# Diffusion in a logarithmic potential: two routes to the infinite covariant density

## The problem

**Lecturer:** Let a probability density $W(p,t)$ on the real line obey, in dimensionless variables,

$$\partial_tW=D\,\partial_p^2W+\partial_p\left[\frac{p\,W}{1+p^2}\right],\qquad 0<D<1,\tag{1}$$

with $W(p,0)=\delta(p)$ and no flux at infinity. The drift is minus the gradient of the potential $\frac12\ln(1+p^2)$, and $W$ stays even in $p$. Setting the flux to zero gives the equilibrium

$$W_{\rm eq}(p)=\frac{(1+p^2)^{-1/(2D)}}{Z},\qquad Z=\frac{\sqrt\pi\,\Gamma(b-1)}{\Gamma(b-\frac12)},\qquad b=\frac12+\frac1{2D}.\tag{2}$$

The substitution $y=1/(1+p^2)$ turns $Z$ into Euler's beta integral $B(\frac12,b-1)$, which converges because $D<1$ means $b>1$.

**Student:** That tail falls as $|p|^{-1/D}$, so the equilibrium second moment is infinite for $D\ge\frac13$. But multiplying (1) by $p^2$ and integrating by parts gives

$$\frac{d\langle p^2\rangle}{dt}=2D-2+2\left\langle\frac1{1+p^2}\right\rangle\le2D.\tag{3}$$

So $\langle p^2\rangle\le2Dt$, and $W_{\rm eq}$ cannot supply this moment at any finite time.

**Lecturer:** We therefore need a second limit, in which $p$ grows with time. I claim that for $t\to\infty$ at fixed $u=p^2/(4Dt)>0$,

$$W(p,t)\simeq\frac{|p|^{-1/D}}{Z}\,\frac{\Gamma(b,u)}{\Gamma(b)},\qquad\Gamma(b,u)=\int_u^\infty v^{b-1}e^{-v}\,dv.\tag{4}$$

The sign $\simeq$ means that the ratio of the two sides tends to one.

## First route: similarity and matching

**Lecturer:** Take $p>0$. For $p\gg1$ the drift becomes $-1/p$, and (1) becomes

$$\partial_tW=D\,\partial_p\left[p^{-1/D}\,\partial_p\left(p^{1/D}W\right)\right].\tag{5}$$

This equation is unchanged under $p\to\lambda p$, $t\to\lambda^2t$, which singles out the variable $z=p/\sqrt t$. I make three premises. First, in the core, meaning at fixed $p$, $W$ tends to $W_{\rm eq}$. Second, for $p$ of order $\sqrt t$ it takes the form $t^{-\mu}F(z)$. Third, the two forms agree in the overlap $1\ll p\ll\sqrt t$.

**Student:** Doesn't normalisation force $\mu=\frac12$, since the width grows as $\sqrt t$?

**Lecturer:** That value would keep a fixed share of the probability at distances of order $\sqrt t$. By the first premise the core takes up all the probability in the limit, so the outer share tends to zero. The exponent comes from the overlap instead. There $t^{-\mu}F(p/\sqrt t)$ must equal $p^{-1/D}/Z$, with no time dependence. This requires $F\simeq z^{-1/D}/Z$ at small $z$ and $\mu=1/(2D)$. We can then write

$$W=\frac{p^{-1/D}}{Z}\,g(u),\qquad g(0)=1.$$

Inserting this in (5) gives $\partial_tg=D\,\partial_p^2g-p^{-1}\partial_pg$. With primes for derivatives in $u$, the chain rule gives

$$\partial_tg=-\frac ut\,g',\qquad\partial_pg=\frac{2u}{p}\,g',\qquad\partial_p^2g=\frac{4u^2g''+2ug'}{p^2}.$$

Multiply the equation by $p^2=4Dtu$, divide by $4Du$, and use $\frac12-\frac1{2D}=1-b$:

$$u\,g''+(u+1-b)\,g'=0.\tag{6}$$

Hence $g'\propto u^{b-1}e^{-u}$, and $g=A+B\,\Gamma(b,u)$ with constants $A$ and $B$.

**Student:** You have two constants and one condition. The choice $g=1$ satisfies (6) and the matching just as well.

**Lecturer:** That choice has the equilibrium tail already present at every distance. Large $u$ means early times at a given distant point, and our initial state puts nothing there. I take $g(\infty)=0$ as a fourth premise. Then $A=0$ and $B=1/\Gamma(b)$, which is (4).

**Student:** Now you have cut probability out of the tail. It has to sit in the core, so the core amplitude cannot be the $1/Z$ you matched to.

**Lecturer:** Count what is missing from both tails:

$$M(t)=\frac2Z\int_0^\infty p^{-1/D}(1-g)\,dp=\frac{(4Dt)^{1-b}}{Z}\int_0^\infty u^{-b}(1-g)\,du.$$

Integrate by parts with $g'=-u^{b-1}e^{-u}/\Gamma(b)$. The boundary terms vanish because $1-g\propto u^b$ at small $u$ and because $b>1$. What remains is the integral of $e^{-u}/[(b-1)\Gamma(b)]$, so

$$M(t)=\frac{(4Dt)^{1-b}}{(b-1)\,Z\,\Gamma(b)}.\tag{7}$$

The core gains this probability, which tends to zero, so the matching is consistent at leading order.

## Second route: reversed paths and first passage

**Student:** Consistency is not existence. You assumed both the approach to equilibrium and the scaling form. Can you reach (4) without either?

**Lecturer:** Work with the paths of the diffusion, and let $G(p,t|p_0)$ be its propagator, so that $W=G(p,t|0)$. The equilibrium carries no flux, so detailed balance holds:

$$G(p,t|0)\,W_{\rm eq}(0)=G(0,t|p)\,W_{\rm eq}(p).$$

This trades the outward journey for an inward one. A continuous path from $p$ that is at the origin at time $t$ first arrived there at some time $\theta\le t$. Call the density of that first-passage time $f(\theta|p)$. The Markov property gives

$$G(0,t|p)=\int_0^tf(\theta|p)\,G(0,t-\theta|0)\,d\theta.$$

Define $\tilde W(p,s)=\int_0^\infty e^{-st}W\,dt$ and $\varphi(p,s)=\langle e^{-s\theta}\rangle$ for $s>0$. The convolution becomes a product, and the two relations combine to

$$\tilde W(p,s)=W_{\rm eq}(p)\,\varphi(p,s)\,\frac{\tilde W(0,s)}{W_{\rm eq}(0)}.$$

**Student:** The right side contains the unknown density at the origin.

**Lecturer:** That factor is independent of $p$, so conservation of probability fixes it. From $\int\tilde W\,dp=1/s$,

$$\tilde W(p,s)=\frac{W_{\rm eq}(p)\,\varphi(p,s)}{s\,N(s)},\qquad N(s)=\int_{-\infty}^\infty W_{\rm eq}\,\varphi\,dp.\tag{8}$$

No limit has been taken so far. For $p>0$, $\varphi$ obeys the backward Kolmogorov equation

$$D\,\partial_p^2\varphi-\frac{p}{1+p^2}\,\partial_p\varphi=s\varphi,\qquad\varphi(0,s)=1,\qquad0\le\varphi\le1.\tag{9}$$

**Student:** Your boundary condition sits at the origin, where the drift is not $-1/p$. You will need matching again to carry it outward.

**Lecturer:** An inequality carries it. The mean first-passage time $\bar\theta(p)$ obeys (9) with $-1$ on the right side and $\bar\theta(0)=0$. With the integrating factor $W_{\rm eq}$ that equation reads $D\,\partial_p(W_{\rm eq}\,\partial_p\bar\theta)=-W_{\rm eq}$. Absence of flux at infinity makes $W_{\rm eq}\,\partial_p\bar\theta$ vanish there, so two integrations give

$$\bar\theta(p)=\frac1D\int_0^p\frac{dy}{W_{\rm eq}(y)}\int_y^\infty W_{\rm eq}(y')\,dy'\simeq\frac{p^2}{2(1-D)}\quad(p\to\infty).\tag{10}$$

The last form follows because the inner integral divided by $W_{\rm eq}(y)$ approaches $Dy/(1-D)$. Now average the inequality $0\le1-e^{-s\theta}\le s\theta$:

$$0\le1-\varphi(p,s)\le s\,\bar\theta(p).\tag{11}$$

Thus $\varphi\to1$ at every fixed $p$ as $s\to0$. Since $\varphi\le1$ and $W_{\rm eq}$ is integrable, dominated convergence gives $N(s)\to1$.

**Student:** At fixed $p$ that merely returns equilibrium. Where is the cutoff?

**Lecturer:** The bound (11) stops forcing $\varphi$ towards one when $sp^2$ is of order one. So put $x=p\sqrt{s/D}$, in which (9) reads

$$\partial_x^2\varphi-\frac{(2b-1)\,x}{x^2+s/D}\,\partial_x\varphi=\varphi.$$

As $s\to0$ the coefficient converges uniformly on closed intervals of $x>0$, and $\varphi$ stays bounded. Every limit of $\varphi$ therefore solves

$$\partial_x^2\varphi-\frac{2b-1}{x}\,\partial_x\varphi=\varphi.$$

Writing $\varphi=x^bw(x)$ gives $x^2w''+xw'-(x^2+b^2)w=0$, the modified Bessel equation. The bound $\varphi\le1$ excludes the growing solution $I_b$ and leaves $K_b$. By (10) and (11), the limit also obeys $1-\varphi\le Dx^2/[2(1-D)]$, so it tends to one as $x\to0$. Since $x^bK_b(x)\to2^{b-1}\Gamma(b)$, the limit is unique:

$$\varphi\to\frac{2^{1-b}}{\Gamma(b)}\,x^bK_b(x).\tag{12}$$

**Student:** You still have to invert a Bessel function.

**Lecturer:** Use its integral representation

$$\int_0^\infty\theta^{-b-1}e^{-a/\theta-s\theta}\,d\theta=2\left(\frac sa\right)^{b/2}K_b\left(2\sqrt{as}\right).$$

With $a=p^2/(4D)$ we have $2\sqrt{as}=x$, so (12) is the transform of the density

$$f_\infty(\theta|p)=\frac{a^b}{\Gamma(b)}\,\theta^{-b-1}e^{-a/\theta}.\tag{13}$$

By (8) with $N\to1$, the transform of $W/W_{\rm eq}$ approaches $\varphi/s$, and division by $s$ is integration in time. Substituting $v=a/\theta$,

$$\frac{W(p,t)}{W_{\rm eq}(p)}\to\int_0^tf_\infty(\theta|p)\,d\theta=\frac1{\Gamma(b)}\int_{a/t}^\infty v^{b-1}e^{-v}\,dv.$$

Since $a/t=u$ and $W_{\rm eq}\simeq|p|^{-1/D}/Z$, this is (4). The cutoff factor is the probability that a path released at $p$ has reached the origin by time $t$.

**Student:** Convergence of transforms does not imply pointwise convergence of functions.

**Lecturer:** The continuity theorem for Laplace transforms of positive measures gives convergence of $W/W_{\rm eq}$ averaged over any finite interval of $t/p^2$. To remove the average, I assume that these functions of $t/p^2$ are equicontinuous as $p\to\infty$, which rules out ever finer oscillations.

## The infinite density and its moments

**Student:** Both routes give something I cannot normalise, because $|p|^{-1/D}$ is not integrable at the origin.

**Lecturer:** State the result as a limit at fixed $z\ne0$:

$$\mathcal I(z)=\lim_{t\to\infty}t^{1/(2D)}\,W(z\sqrt t,t)=\frac{|z|^{-1/D}}{Z\,\Gamma(b)}\,\Gamma\left(b,\frac{z^2}{4D}\right).\tag{14}$$

This is the infinite covariant density: covariant because it depends on $p$ and $t$ through $z$, infinite because its integral diverges. Before the limit, the integral of $t^{1/(2D)}W$ over $z$ equals $t^{b-1}$, which grows without bound precisely because $W$ is normalised. That weight collects at $z=0$ as the core shrinks on this scale.

The limit (14) is plotted for $D$ = 0.4, together with the matched approximation $W\approx W_{\rm eq}\,\Gamma(b,u)/\Gamma(b)$, scaled in the same way, at three times. Each finite-time curve levels off in the core, $z\lesssim1/\sqrt t$, but this plateau narrows and rises as $t$ grows, uncovering more of the non-integrable power law $z^{-1/D}/Z$. For $z$ of order one and beyond, the curves merge with $\mathcal I(z)$ and fall below the equilibrium tail.

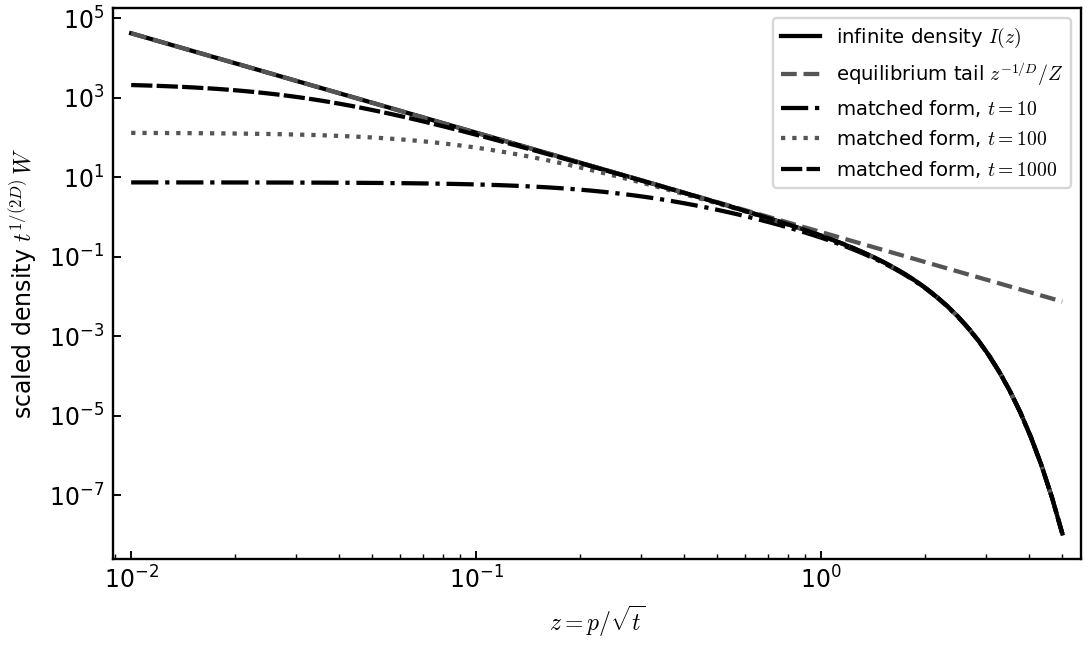

For a moment of order $q$, the factor $|z|^q$ removes the divergence when $\nu=1+\frac q2-b$ is positive. Assume that the limit may be taken under the integral. Changing to $u$ and integrating by parts,

$$\langle|p|^q\rangle\simeq\frac{(4Dt)^\nu}{Z\,\Gamma(b)}\int_0^\infty u^{\nu-1}\,\Gamma(b,u)\,du=\frac{\Gamma(1+\frac q2)}{\nu\,Z\,\Gamma(b)}\,(4Dt)^\nu.\tag{15}$$

For $q=2$ the condition is $b<2$, so

$$\langle p^2\rangle\simeq\frac{(4Dt)^{2-b}}{(2-b)\,Z\,\Gamma(b)}\propto t^{3/2-1/(2D)},\qquad\frac13<D<1.\tag{16}$$

**Student:** That comes from the tail, whereas the average in my equation (3) is weighted towards the core. Why should they agree?

**Lecturer:** Let the returned probability take the equilibrium shape, so that the core is $(1+M)W_{\rm eq}$. A ratio of beta integrals gives $\langle(1+p^2)^{-1}\rangle_{\rm eq}=1-D$. The probability $M$ missing from the tails is spread over distances that grow as $\sqrt t$, so it enters this average with a weight that vanishes as $t\to\infty$ and drops out at leading order. Then (3) and (7) give

$$\frac{d\langle p^2\rangle}{dt}\simeq2(1-D)\,M=\frac{4D\,(4Dt)^{1-b}}{Z\,\Gamma(b)},\tag{17}$$

where I used $2(1-D)=4D(b-1)$. For $b<2$ this is the derivative of (16). For $b>2$ the equilibrium moment is finite, and integrating (17) from $t$ to infinity gives an algebraic relaxation:

$$\langle p^2\rangle_{\rm eq}-\langle p^2\rangle\simeq\frac{(4Dt)^{2-b}}{(b-2)\,Z\,\Gamma(b)},\qquad\langle p^2\rangle_{\rm eq}=\frac1{2b-4}.\tag{18}$$

## A vortex–antivortex pair

**Student:** A vortex pair in a thin film moves in a plane. How can a one-dimensional equation describe it?

**Lecturer:** Take one pair in a model superconducting film at temperature $T$, with energy $E\ln(r/\xi)$ at all separations $r$ well above a core length $\xi$. Let the separation vector diffuse, overdamped, with coefficient $D_r$, and leave out other pairs and annihilation. With $\kappa=E/(k_BT)$ and physical time $\tau$, an isotropic density $\rho$ obeys $\partial_\tau\rho=(D_r/r)\,\partial_r(r\,\partial_r\rho+\kappa\rho)$. The radial density $P=2\pi r\rho$ then obeys

$$\partial_\tau P=D_r\,\partial_r\left[\partial_rP+\frac{\kappa-1}{r}\,P\right].$$

Model the core by replacing $1/r$ with $r/(r^2+\xi^2)$, and let the pair start at a reflecting wall at $r=0$. This is (1) folded onto the half-line, with

$$p=\frac r\xi,\qquad\xi P=2W,\qquad D=\frac1{\kappa-1},\qquad b=\frac\kappa2,\qquad t=\frac{(\kappa-1)D_r\tau}{\xi^2}.$$

The cutoff variable is $u=r^2/\ell^2$, with $\ell=\sqrt{4D_r\tau}$.

**Student:** So below the Berezinskii–Kosterlitz–Thouless temperature the mean square separation grows as in (16)?

**Lecturer:** No. A single vortex in a film of size $L$ has energy $\frac12E\ln(L/\xi)$ and positional entropy $2k_B\ln(L/\xi)$. Its free energy is positive for $\kappa>4$, and I take this criterion to define the low-temperature phase of the model. That phase has $D<\frac13$, whereas (16) describes an isolated pair with $2<\kappa<4$. Neither derivation used $D>\frac13$, so (4) holds below the transition too. There the mean square separation saturates according to (18), and moments of order $q>\kappa-2$ grow according to (15).

Assume the model parameters $\kappa$ = 5, $\xi$ = 10 nm and $D_r$ = 1 cm²/s, which give $D$ = 0.25, $b$ = 2.5 and $Z$ = 1.57. At $\tau$ = 10 ns the cutoff length is $\ell$ = 2000 nm. By (4), the density is 0.849 of its equilibrium value at $r=\ell$ and 0.156 of it at $r=2\ell$. By (18), the model's $\langle r^2\rangle$ lies 0.479 nm² below its limit of 100 nm², and the gap closes as $\tau^{-1/2}$. By (15), $\langle r^4\rangle^{1/4}$ is 44.2 nm, and $\langle r^4\rangle$ keeps growing as $\tau^{1/2}$.

## What each route assumes

**Student:** Both routes replace the drift by $-1/p$ at some stage. Which premises are shared, and which are not?

**Lecturer:** They share equation (1), its $-1/p$ drift at large distance, and $0<D<1$. In both, the core enters the result through $Z$.

The first route adds four premises: equilibrium at fixed $p$, a similarity form, an overlap between the two, and $g(\infty)=0$. It shows that a scaling limit with these properties must be (4), but it does not show that the limit exists. It needs $D<1$ to make $Z$ finite and to make $M$ vanish at long times.

The second route uses continuous Markov paths, detailed balance and a start at the origin. It derives the scaling variable from (9) and the amplitude from (8) and (11). It needs $D<1$ to make $W_{\rm eq}$ integrable and the mean first-passage time finite. It establishes (4) as a local time average, and the pointwise statement takes the further premise of equicontinuity.

**Student:** Then the first route is free to start somewhere other than the origin. Can it start anywhere at all?

**Lecturer:** It covers any initial state for which its four premises hold. A start in $W_{\rm eq}$ itself violates the fourth, since $g=1$ then persists and no cutoff forms.

**Student:** And the moments need more than either route proves.

**Lecturer:** They do: (15) and (16) need the exchange of limit and integral, because (4) is a statement at fixed $u$. Equations (17) and (18) need, in addition, that the returned probability $M$ takes the equilibrium shape in the core.